Dear colleague,

The gap between a transmission grating and the resist controls the printed image through the phases of the diffraction orders. A flat band of wavelengths blurs these phases. The seven problems below show that the paraxial interference of the zeroth and first orders first averages out at

$$z_s=\frac{2p^2}{\Delta\lambda},$$

where $p$ is the grating period and $\Delta\lambda$ the full width of the band. They also bound the gap dependence that survives at larger distances, and end with numbers for your grating.

These premises hold throughout:

- The grating is unbounded, with period $p$ along $x$ and lines along $y$. Its exit plane is $z=0$, with vacuum behind it.
- Plane waves arrive at normal incidence with the electric field along $y$. The fields of all orders are then parallel and add as scalars. The time factor is $e^{-i\omega t}$.
- The incident intensity per unit wavelength is constant from $\lambda_0-\Delta\lambda/2$ to $\lambda_0+\Delta\lambda/2$ and zero elsewhere. The resist weights these wavelengths equally and does not reflect.
- The exposure is long enough for cross terms between different wavelengths to average to zero, so intensities add over the band.
- The order amplitudes at $z=0$ are the same for all wavelengths in the band.

I write $X=2\pi x/p$ and call the squared modulus of the field the intensity.

## Problem 1: One wavelength

A mask sends out the orders $0$ and $\pm1$ with real positive amplitudes $a_0$, $a_1$, $a_1$. Find the paraxial intensity at distance $z$, and the change of gap that reverses the sign of its period-$p$ part.

**Solution.** Order $m$ has the transverse wavenumber $k_x=2\pi m/p$. With $k=2\pi/\lambda$, its longitudinal wavenumber is

$$k_z=\sqrt{k^2-k_x^2}\approx k-\frac{k_x^2}{2k}=k-\frac{\pi\lambda m^2}{p^2}.$$

The paraxial premise is that the expansion may stop at the quadratic term. The factor $e^{ikz}$ is common to all orders and drops out of the intensity. With

$$\varphi=\frac{\pi\lambda z}{p^2},$$

the remaining field is $a_0+2a_1\cos X\,e^{-i\varphi}$. Its squared modulus is

$$I=a_0^2+4a_0a_1\cos\varphi\cos X+4a_1^2\cos^2X .$$

The identity $2\cos^2X=1+\cos2X$ sorts the terms by period:

$$I=(a_0^2+2a_1^2)+4a_0a_1\cos\varphi\cos X+2a_1^2\cos2X .$$

The middle term comes from interference between the zeroth order and the first orders. It has period $p$ and depends on the gap. The last term comes from interference between the two first orders. These have equal $k_z$, so their relative phase stays fixed and the term, of period $p/2$, does not depend on the gap.

Increasing $z$ by $p^2/\lambda$ adds $\pi$ to $\varphi$ and reverses the middle term. The full image repeats after the Talbot length

$$z_T=\frac{2p^2}{\lambda}.$$

## Problem 2: The flat band

Average the gap-dependent term over the band. Find the first distance at which it vanishes for a reason other than the momentary phase of its oscillation.

**Solution.** Define the band average of the phase factor as

$$\Gamma(z)=\frac1{\Delta\lambda}\int_{\lambda_0-\Delta\lambda/2}^{\lambda_0+\Delta\lambda/2}e^{-i\pi\lambda z/p^2}\,d\lambda .$$

The integral is elementary:

$$\Gamma(z)=e^{-i\pi\lambda_0z/p^2}\,\frac{\sin u}{u},\qquad u=\frac{\pi\,\Delta\lambda\,z}{2p^2}.$$

The intensity contains the real part,

$$\langle\cos\varphi\rangle=\cos\!\left(\frac{\pi\lambda_0z}{p^2}\right)\frac{\sin u}{u}.$$

This product has two kinds of zero. The first factor vanishes whenever $\lambda_0z/p^2$ is half an odd integer. Those zeros are present at a single wavelength too, and there they mark the sign changes found in Problem 1. The second factor is the envelope of the oscillation. Its zeros are the zeros of $|\Gamma|$, and they are due to the bandwidth.

The function $\sin u/u$ is positive for $0<u<\pi$ and vanishes at $u=\pi$. The first zero of the envelope therefore lies at

$$\boxed{z_s=\frac{2p^2}{\Delta\lambda}}$$

At this distance $\varphi$ differs by $\pi\Delta\lambda z_s/p^2=2\pi$ between the two edges of the band. The phase factor runs once around the unit circle at uniform rate, and its average is zero.

In terms of the Talbot length at the band centre, $z_s=z_T\lambda_0/\Delta\lambda$. The number of Talbot lengths up to the first null is the reciprocal of the relative bandwidth.

## Problem 3: Beyond the first null

How large can the envelope become again for $z>z_s$, and how does it fall with distance?

**Solution.** In units of the first null, $u=\pi z/z_s$. Since $|\sin u|\le1$,

$$|\Gamma(z)|\le\frac{z_s}{\pi z}.$$

This bound gives the decay. The highest value beyond $z_s$ follows from the stationary points of $\sin u/u$, which satisfy $\tan u=u$. At such a point $\sin^2u=u^2/(1+u^2)$, so

$$|\Gamma|=\frac1{\sqrt{1+u^2}} .$$

This decreases with $u$, and the first stationary point beyond $\pi$ gives the largest revival. It lies at $u_1=$ 4.493, which means $z=$ 1.43 $z_s$. The envelope there is 0.217.

The distance $z_s$ thus marks a null followed by weaker revivals. The image approaches independence of distance as $z_s/z$ tends to zero.

The behaviour close to the null follows from the slope of the envelope. Put $z=z_s(1+\delta)$. To first order in $\delta$,

$$\frac{\sin u}{u}=\frac{\sin(\pi+\pi\delta)}{\pi(1+\delta)}\approx-\delta .$$

A small relative gap error $\delta$ brings back the fraction $|\delta|$ of the envelope.

## Problem 4: The stationary image and a gap tolerance

Find the image that remains when $\Gamma=0$, and its contrast. Then find a distance beyond which the period-$p$ ripple stays below a chosen fraction $\rho$ of the mean intensity.

**Solution.** Setting the middle term of Problem 1 to zero leaves

$$S(x)=(a_0^2+2a_1^2)+2a_1^2\cos2X .$$

Its period is $p/2$, half that of the mask. With the contrast defined as the difference of maximum and minimum divided by their sum,

$$K=\frac{2a_1^2}{a_0^2+2a_1^2}.$$

At a general distance, the amplitude of the period-$p$ term divided by the mean intensity is

$$C\,|\langle\cos\varphi\rangle|,\qquad C=\frac{4a_0a_1}{a_0^2+2a_1^2}.$$

Because $|\langle\cos\varphi\rangle|\le|\Gamma|\le z_s/(\pi z)$, the ripple does not exceed $\rho$ for any gap

$$z\ge z_\rho=\frac{C\,z_s}{\pi\rho}.$$

This condition is sufficient. Smaller gaps may also meet the tolerance, for example near $z_s$. There, the slope from Problem 3 gives the first-order window $|z-z_s|\le\rho z_s/C$.

As a model mask, take the assumed order amplitudes $a_0=$ 0.5 and $a_1=$ 0.25 in units of the incident amplitude. They add up to the amplitude transmission $a_0+2a_1\cos X=(1+\cos X)/2$. The mean intensity is then $3/8$ of the incident intensity, the stationary contrast is $K=1/3$, and the ripple factor is $C=4/3$.

In this model the strongest revival beyond $z_s$ can produce a ripple of up to 29.0 percent of the mean.

## Problem 5: A mask with more orders

Suppose the mask sends out further orders $m$ with arbitrary complex amplitudes $a_m$, all of them paraxial. Does the distance $z_s$ change?

**Solution.** The intensity at one wavelength is the double sum

$$I=\sum_{m,n}a_ma_n^*\,e^{i(m-n)X}\,e^{-i\pi(m^2-n^2)\lambda z/p^2}.$$

Let $N=m^2-n^2$. Replacing $\lambda$ by $N\lambda$ in the phase of Problem 2 shows that the band average of a pair with $N\ne0$ has the envelope

$$\left|\frac{\sin(Nu)}{Nu}\right| .$$

Its first null lies at $z_s/|N|$. Since $N$ is an integer, the envelope also vanishes at $u=\pi$. Every pair with $m^2\ne n^2$ therefore averages out at the same distance $z_s$, including the pair formed by orders 0 and 1, whose first null occurs there.

The surviving pairs have $n=m$ or $n=-m$. They add up to

$$S(x)=|a_0|^2+\sum_{m\ge1}\left|a_me^{imX}+a_{-m}e^{-imX}\right|^2 .$$

Each term of the sum has period $p/2$ or a whole fraction of it, so $S$ repeats after $p/2$. The distance $z_s$ is unchanged, and it serves all paraxial orders at once.

## Problem 6: Large diffraction angles

Return to the three-order mask and drop the paraxial expansion. How do the null and the ripple bound change if $\lambda<p$ throughout the band?

**Solution.** The phase of the first orders relative to the zeroth is now $\varphi=2\pi z\,g(\lambda)$, with

$$g(\lambda)=\frac1\lambda-\sqrt{\frac1{\lambda^2}-\frac1{p^2}} .$$

Let $\sin\theta=\lambda/p$ define the first-order diffraction angle. Differentiation gives

$$g'(\lambda)=\frac1{\lambda^2}\left(\frac1{\cos\theta}-1\right).$$

The series of $1/\cos\theta=(1-\lambda^2/p^2)^{-1/2}$ in powers of $\lambda^2/p^2$ has positive coefficients and begins with $1+\lambda^2/(2p^2)$. Two facts follow: $g'$ increases with $\lambda$, and

$$g'(\lambda)>\frac1{2p^2}.$$

The right-hand side is the paraxial value of $g'$. At large angles the phase therefore spreads faster over the band than the paraxial formula says.

Let $\lambda_\pm=\lambda_0\pm\Delta\lambda/2$. The phases at the edges of the band differ by one full turn at

$$z_1=\frac1{g(\lambda_+)-g(\lambda_-)} .$$

Integrating the inequality for $g'$ over the band gives $g(\lambda_+)-g(\lambda_-)>\Delta\lambda/(2p^2)$, and hence $z_1<z_s$. Because $g'$ is not constant, the turn is not run through at uniform rate, and a remainder of $\Gamma$ can survive at $z_1$. Problem 7 evaluates it.

For the ripple bound, integrate $e^{-i\varphi}$ by parts over the band. The boundary terms contribute at most $1/\varphi'(\lambda_+)+1/\varphi'(\lambda_-)$, where the prime is the derivative with respect to $\lambda$. The remaining integral contributes at most the total change of $1/\varphi'$. Since $\varphi'$ increases with $\lambda$, this change is $1/\varphi'(\lambda_-)-1/\varphi'(\lambda_+)$. The sum is $2/\varphi'(\lambda_-)$, and therefore

$$|\Gamma(z)|\le\frac{2}{\Delta\lambda\,\varphi'(\lambda_-)}=\frac1{\pi z\,\Delta\lambda\,g'(\lambda_-)}<\frac{2p^2}{\pi z\,\Delta\lambda}=\frac{z_s}{\pi z}.$$

The bound of Problem 3 survives without the paraxial premise. The distance $z_\rho$ of Problem 4 consequently remains sufficient for the three-order mask at large angles.

## Problem 7: Your grating

Take $p=$ 40 nm, $\lambda_0=$ 13.5 nm and a flat band whose full width is 4 percent of $\lambda_0$. Use the model mask of Problem 4 and a ripple tolerance of 5 percent of the mean intensity. Find the stationary image distance, its large-angle counterpart, and a gap beyond which the tolerance is met.

**Solution.** The bandwidth is $\Delta\lambda=$ 0.540 nm. The paraxial result gives

$$z_s=\frac{2p^2}{\Delta\lambda},$$

which equals 5.93 µm, or 25 paraxial Talbot lengths of 237 nm each. At the single wavelength $\lambda_0$, a gap change of 119 nm would already reverse the period-$p$ part of the image.

The first-order angle at the band centre is 19.7 degrees. The formulas of Problem 6 show what this angle does to the null:

| Quantity | Value |
|---|---|
| Paraxial null $z_s$ | 5.93 µm |
| One-turn distance $z_1$ at full angles | 5.41 µm |
| Full-angle $\lvert\Gamma\rvert$ at $z_s$ | 0.085 |
| Full-angle $\lvert\Gamma\rvert$ at $z_1$ | 0.0012 |
| Sufficient gap $z_\rho$ | 50.3 µm |

The last column follows from the stated wavelengths and the model mask, with $|\Gamma|$ obtained by integrating the full-angle phase factor over the band.

The full-angle envelope drops almost to zero at a smaller gap than the paraxial one. Both are plotted as $|\Gamma|$ against the gap $z$, for $p=$ 40 nm, $\lambda_0=$ 13.5 nm and a bandwidth of 4 percent, with vertical lines at $z_1$ and $z_s$.

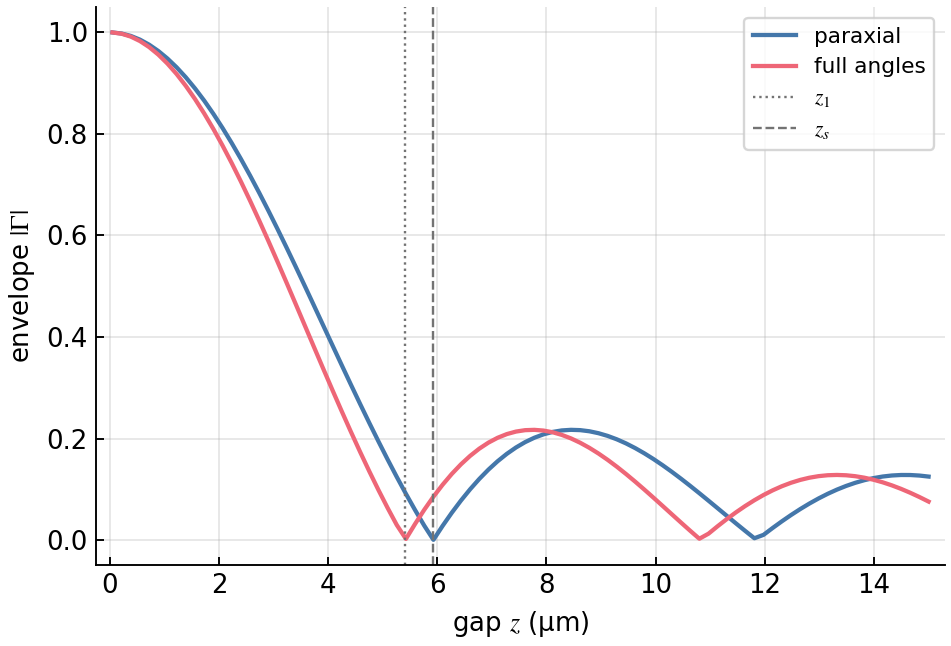

To place the resist near the first null, choose $z_1$. The ripple there is at most $C|\Gamma|$, or 0.16 percent of the mean. At the paraxial distance $z_s$ the same estimate allows 11 percent, which exceeds the tolerance.

To make the image insensitive to the gap over an open-ended range, start at $z_\rho=Cz_s/(\pi\rho)$. From there on, the period-$p$ ripple stays within 5 percent of the mean, and the resist receives the stationary pattern of period 20 nm with contrast $1/3$ to within that ripple.